# Infrared absorbance loss from etched nanoparticles: the equal-size assumption

For equal spheres of initial radius $r_0$, each losing a radial thickness $e$ per cycle, the bulk-mode absorbance after $N$ cycles obeys

$$\frac{A_N}{A_0}=\left(1-\frac{Ne}{r_0}\right)^3,\qquad Ne<r_0 .$$

This page drops the word "equal" and keeps every other premise. The example is a model set of HfO₂ nanoparticles followed at one fixed wavenumber of the metal–oxygen stretch.

## Where the assumption enters

**Premises.** The spheres are much smaller than the infrared wavelength, sit in vacuum and absorb independently. Scattering is left out. Their complex permittivity $\varepsilon=\varepsilon'+i\varepsilon''$ does not depend on size or cycle number, and no particle leaves the beam. The etch per cycle $e$ is the same for every radius.

**One sphere.** In the quasi-static limit, an incident field of amplitude $E_0$ gives a uniform inner field of magnitude $3E_0/|\varepsilon+2|$. The absorbed power per volume is $\tfrac12\omega\varepsilon_0\varepsilon''$ times the square of that magnitude. Multiplying by the sphere's volume and dividing by the incident intensity $\tfrac12 c\varepsilon_0E_0^2$ gives the absorption cross-section

$$C(r)=\frac{4\pi r^3}{3}\,\frac{9k\,\varepsilon''}{|\varepsilon+2|^2},\qquad k=\frac{\omega}{c}.$$

**Many spheres.** Absorbance is defined as $A=\log_{10}(I_0/I)$, with $I_0$ the intensity transmitted without particles. For $n$ particles per beam area, the weak-absorption limit gives

$$A=\frac{n\langle C\rangle}{\ln 10}=K\langle r^3\rangle ,$$

where $K$ stays constant during etching and the brackets average over particles. Hence

$$\frac{A_N}{A_0}=\frac{\langle (r-Ne)^3\rangle}{\langle r^3\rangle},$$

where $r$ is now the initial radius of a particle, and every particle satisfies $r>Ne$.

The equal-size assumption enters here: it replaces the average of a cube by the cube of a single radius.

## The first correction

Let the initial radii be distributed symmetrically about their mean $r_0$, with standard deviation $s$. Write $r=r_0+\delta$. Symmetry gives $\langle\delta\rangle=\langle\delta^3\rangle=0$, so

$$\langle (r-Ne)^3\rangle=(r_0-Ne)^3+3(r_0-Ne)s^2 .$$

With $q=1-Ne/r_0$ and the relative spread $\sigma=s/r_0$, the ratio becomes

$$\frac{A_N}{A_0}=\frac{q^3+3q\sigma^2}{1+3\sigma^2}
=q^3+\frac{3\sigma^2q(1-q^2)}{1+3\sigma^2}.$$

To first order in $\sigma^2$,

$$\boxed{\frac{A_N}{A_0}\approx q^3+3\sigma^2q(1-q^2)}$$

The correction is positive for $0<q<1$: a spread of sizes leaves more of the initial absorbance than the equal-sphere formula predicts. Relative to $q^3$ it is $3\sigma^2(1-q^2)/q^2$, which grows as etching proceeds.

## How large it is for the model HfO₂ particles

Take an assumed mean radius of 5 nm, an assumed etch of 0.05 nm per cycle and an assumed uniform distribution of radii within ±1.5 nm of the mean. A uniform distribution of half-width $w$ has $s^2=w^2/3$, so $\sigma=$ 0.173. After 40 cycles the smallest particle still has a radius of 1.50 nm, so the condition $r>Ne$ holds throughout the table.

| Cycles $N$ | Equal spheres, $q^3$ | With first correction | Full average |
|---:|---:|---:|---:|
| 10 | 0.729 | 0.744 | 0.743 |
| 20 | 0.512 | 0.538 | 0.536 |
| 40 | 0.216 | 0.251 | 0.248 |

At 40 cycles the first correction adds 0.0346 to the absorbance ratio, or 16 % of the equal-sphere value. The full shift is smaller than the first correction by the factor $1/(1+3\sigma^2)=$ 0.917.

The first correction lies above the full average throughout the etch, when both are plotted as the percentage by which the absorbance ratio exceeds the equal-sphere value $q^3$. The mean radius is held at 5 nm, the half-width at 1.5 nm and the etch per cycle at 0.05 nm. Both curves start from zero and steepen as the cycles add up.

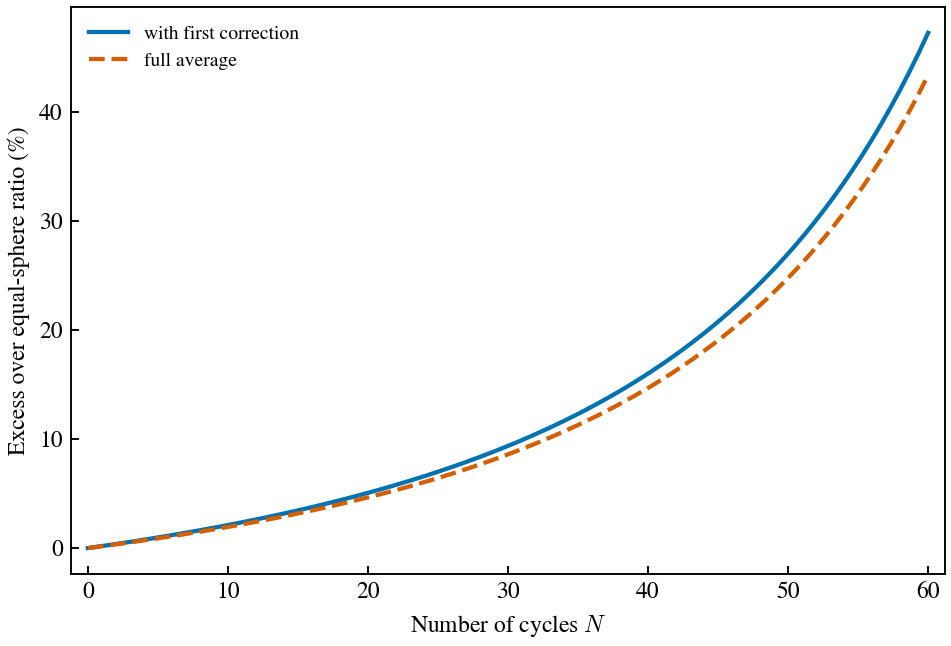

## What this does to an extracted etch rate

Suppose the absorbance ratio and the mean radius are put into the equal-sphere formula. The apparent etch per cycle is

$$e_{\rm app}=\frac{r_0}{N}\left[1-\left(\frac{A_N}{A_0}\right)^{1/3}\right]
\approx e\left[1-\sigma^2\,\frac{1+q}{q}\right].$$

The second form follows by expanding the cube root to first order in $\sigma^2$ and using $Ne/r_0=1-q$. At 40 cycles the full average gives $e_{\rm app}=$ 0.0465 nm, against the 0.05 nm put into the model. The first-order form gives 0.0460 nm. The apparent slowing comes from the size distribution, since the model's etch per cycle is constant.

## What survives

Define the loss in one cycle as $L_N=A_N-A_{N+1}$. Taking the second difference of the cube and averaging gives

$$L_N-L_{N+1}=6Ke^2\left[r_0-(N+1)e\right].$$

This is positive while every particle survives through cycle $N+2$. The spread $s$ has cancelled because the second difference of a cube is linear in the radius. The absorbance loss per cycle therefore still falls at constant etch per cycle. A falling loss alone does not show that the etch is slowing, whether the particles are equal or not.